## Step-size bias of Euler–Maruyama sampling: an adatom in a cosine potential

### Problem

One coordinate $x$ of an adatom on Cu(100) is modelled by overdamped Langevin dynamics,

$$dx=-\mu U'(x)\,dt+\sqrt{2D}\,dW,\qquad U(x)=\frac V2\,(1-\cos kx),\qquad k=\frac{2\pi}{a},$$

with $D=\mu k_BT$ and $\beta=1/k_BT$. Positions are taken modulo $a$.

Data:

- temperature $T$ = 600 K
- assumed barrier $V$ = 0.3 eV
- assumed period $a$ = 0.25 nm
- assumed free-diffusion coefficient $D$ = 0.01 nm²/ps
- time step $h$ = 5 fs

The Euler–Maruyama scheme is

$$x_{n+1}=x_n-h\mu U'(x_n)+\sqrt{2Dh}\,\xi_n,$$

with independent standard normal $\xi_n$.

1. Derive the order-$h$ error of the sampled density.
2. Find the resulting bias of $\langle U\rangle$ and of the barrier read from the histogram.
3. Solve for the stationary law of the scheme at $h$ and $h/2$, and apply Richardson extrapolation.

### Solution

**1a. Equation for the density error.** Let $P_h\varphi(x)=E[\varphi(x_{n+1})\mid x_n=x]$. Suppose that on smooth periodic $\varphi$

$$\frac{P_h-I}{h}=L+h^pA+O(h^{p+1}),\qquad L=b\,\partial_x+D\,\partial_x^2,\qquad b=-\mu U'.$$

The potential is smooth and periodic and $D>0$. Under these conditions the Talay–Tubaro expansion gives

$$\rho_h=\rho\,(1+h^pf)+O(h^{p+1}),\qquad \rho=\frac{e^{-\beta U}}{Z}.$$

Stationarity means $\int\rho_h\,(P_h-I)\varphi\,dx=0$. Divide by $h$ and collect powers:

- order $h^0$: $\int\rho\,L\varphi\,dx=0$, satisfied by the canonical $\rho$
- order $h^p$: $\int(f\rho\,L\varphi+\rho\,A\varphi)\,dx=0$

Since $\varphi$ is arbitrary,

$$L^*(f\rho)=-A^*\rho,\qquad \int f\rho\,dx=0 .$$

The second condition keeps $\rho_h$ normalised.

**1b. The operator $A$.** The increment is $\delta=hb+\sqrt{2Dh}\,\xi$. Its moments, up to $h^2$, are

$$E\delta=hb,\quad E\delta^2=2Dh+h^2b^2,\quad E\delta^3=6bDh^2+O(h^3),\quad E\delta^4=12D^2h^2+O(h^3).$$

A Taylor expansion of $\varphi(x+\delta)$ then gives $p=1$ and

$$A=\tfrac12b^2\partial_x^2+bD\,\partial_x^3+\tfrac12D^2\partial_x^4 .$$

**1c. Solving for $f$.** Integration by parts gives

$$A^*\rho=\tfrac12(b^2\rho)''-(bD\rho)'''+\tfrac12D^2\rho''''.$$

Use $D\rho'=b\rho$. The last two terms combine to $-\tfrac12D^2\rho''''$, and $D^2\rho''=Db'\rho+b^2\rho$. Hence

$$A^*\rho=-\tfrac D2\,(b'\rho)''.$$

The same relation gives $L^*(f\rho)=(D\rho f')'$. One integration yields

$$\rho f'=\tfrac12(b'\rho)'+J .$$

Divide by $\rho$:

$$f'=\frac12\left(b'+\frac{b^2}{2D}\right)'+\frac J\rho .$$

Integrate over a period. Since $f$ and $b$ are periodic and $\int dx/\rho>0$, $J=0$. Therefore

$$\boxed{f=\mu\left(\frac{\beta U'^2}{4}-\frac{U''}{2}\right)+C}$$

Integration by parts gives $\langle U''\rangle=\beta\langle U'^2\rangle$, so $\langle f\rangle=0$ requires $C=\mu\langle U''\rangle/4$. Brackets without a subscript are canonical averages.

**2a. Dimensionless form.** Set

$$\theta=kx,\qquad u=\frac{V}{2k_BT},\qquad \varepsilon=h\mu U''(0)=\frac{h\mu k^2V}{2}.$$

With $r=\langle\cos\theta\rangle=I_1(u)/I_0(u)$, a ratio of modified Bessel functions,

$$hf=\varepsilon\left(\frac u4\sin^2\theta-\frac12\cos\theta+\frac r4\right).$$

Numbers:

- $k$ = 25.1 nm⁻¹
- $\mu=D/k_BT$ = 0.193 nm²/(eV ps)
- $U''(0)=Vk^2/2$ = 94.7 eV/nm²
- $\varepsilon$ = 0.0916, since the units of $h\mu U''(0)$ cancel
- $u$ = 2.90 and $r$ = 0.802

**2b. Mean energy.** Integration by parts with weight $e^{u\cos\theta}$ gives

$$\langle\sin^2\theta\rangle=\frac ru,\qquad \langle\cos^2\theta\rangle=1-\frac ru,\qquad u\langle\sin^2\theta\cos\theta\rangle=\langle\cos2\theta\rangle=1-\frac{2r}u .$$

Insert these in $\langle\cos\theta\rangle_h=r+h\langle f\cos\theta\rangle+O(h^2)$:

$$h\langle f\cos\theta\rangle=\varepsilon\left[\frac14-\frac{r}{2u}-\frac12+\frac{r}{2u}+\frac{r^2}{4}\right]=-\frac{\varepsilon}{4}(1-r^2).$$

Since $U=(V/2)(1-\cos\theta)$,

$$\boxed{\langle U\rangle_h-\langle U\rangle=\frac{V\varepsilon}{8}(1-r^2)+O(h^2)}$$

The first-order bias is 1.22 meV, and it is positive: the scheme samples too high a mean energy.

**2c. Barrier from the histogram.** Define $V_h=-k_BT\ln[\rho_h(a/2)/\rho_h(0)]$. At both points $U'=0$, and $U''(a/2)=-U''(0)$. Hence $h[f(a/2)-f(0)]=\varepsilon$ and

$$V_h=V-\varepsilon k_BT+O(h^2).$$

To first order the apparent barrier is too low by 4.74 meV.

**3a. Stationary law at finite $h$.** In the angle the scheme reads

$$\theta_{n+1}=\theta_n-\varepsilon\sin\theta_n+\sqrt{2\varepsilon/u}\;\xi_n .$$

Let $c_m=\langle e^{im\theta}\rangle_h$. Average $e^{im\theta_{n+1}}$ over the noise and expand $e^{-im\varepsilon\sin\theta}$ in Bessel functions $J_n$:

$$c_m=e^{-m^2\varepsilon/u}\sum_{j=-\infty}^{\infty}J_{m-j}(m\varepsilon)\,c_j,\qquad c_0=1 .$$

The transition density is positive and continuous on the circle, so the stationary law is unique. The scheme is symmetric under $\theta\to-\theta$, so $c_{-m}=c_m$. Keeping $1\le m\le20$ leaves a linear system. Its solution gives $\langle U\rangle_h=(V/2)(1-c_1)$ without sampling noise.

**3b. Richardson extrapolation.** The expansion gives $\langle U\rangle_h=\langle U\rangle+Kh+O(h^2)$ with $K$ independent of $h$. Therefore

$$2\langle U\rangle_{h/2}-\langle U\rangle_h=\langle U\rangle+O(h^2).$$

| Quantity | Linear system (meV) | First-order formula (meV) |
|---|---:|---:|
| $\langle U\rangle_h$ | 30.907 | 30.864 |
| $\langle U\rangle_{h/2}$ | 30.262 | 30.252 |
| $2\langle U\rangle_{h/2}-\langle U\rangle_h$ | 29.618 | 29.640 |

The canonical value is $(V/2)(1-r)$ = 29.640 meV. The extrapolated value differs from it by 0.022 meV, against 0.62 meV for the run at $h/2$. Extrapolation therefore reduces the step-size bias of this model below that of the finer run.

The time step $h$ is varied at fixed $T$ = 600 K, $V$ = 0.3 eV, $a$ = 0.25 nm and $D$ = 0.01 nm²/ps, and the deviation of the mean energy from its canonical value is plotted. The linear-system result at step $h$ rises increasingly above the first-order line as $h$ grows. The extrapolated value stays much closer to zero than the result at $h/2$.

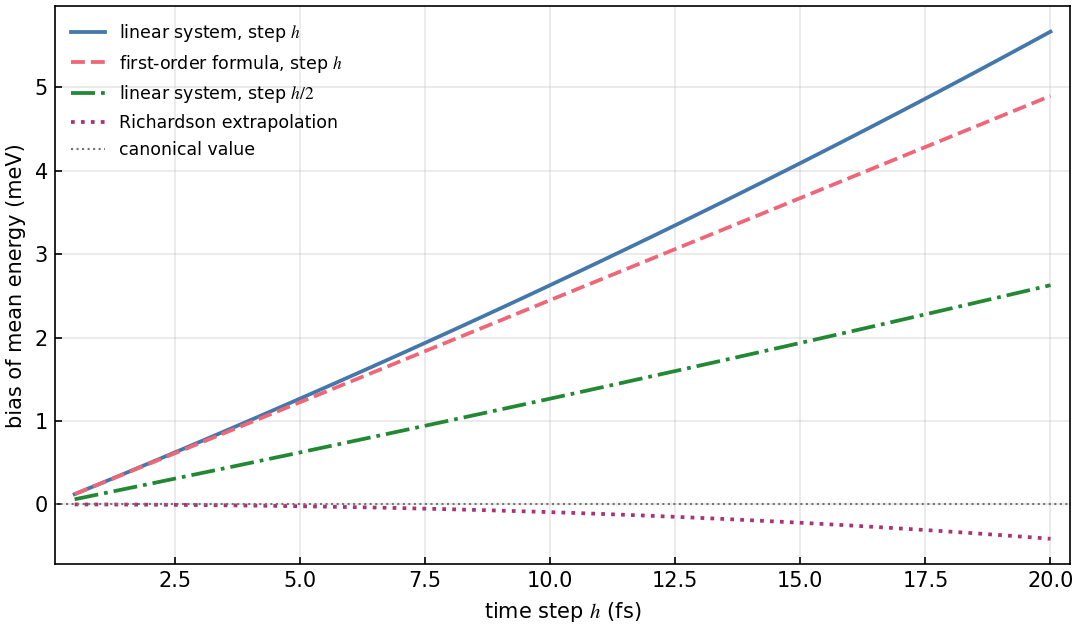

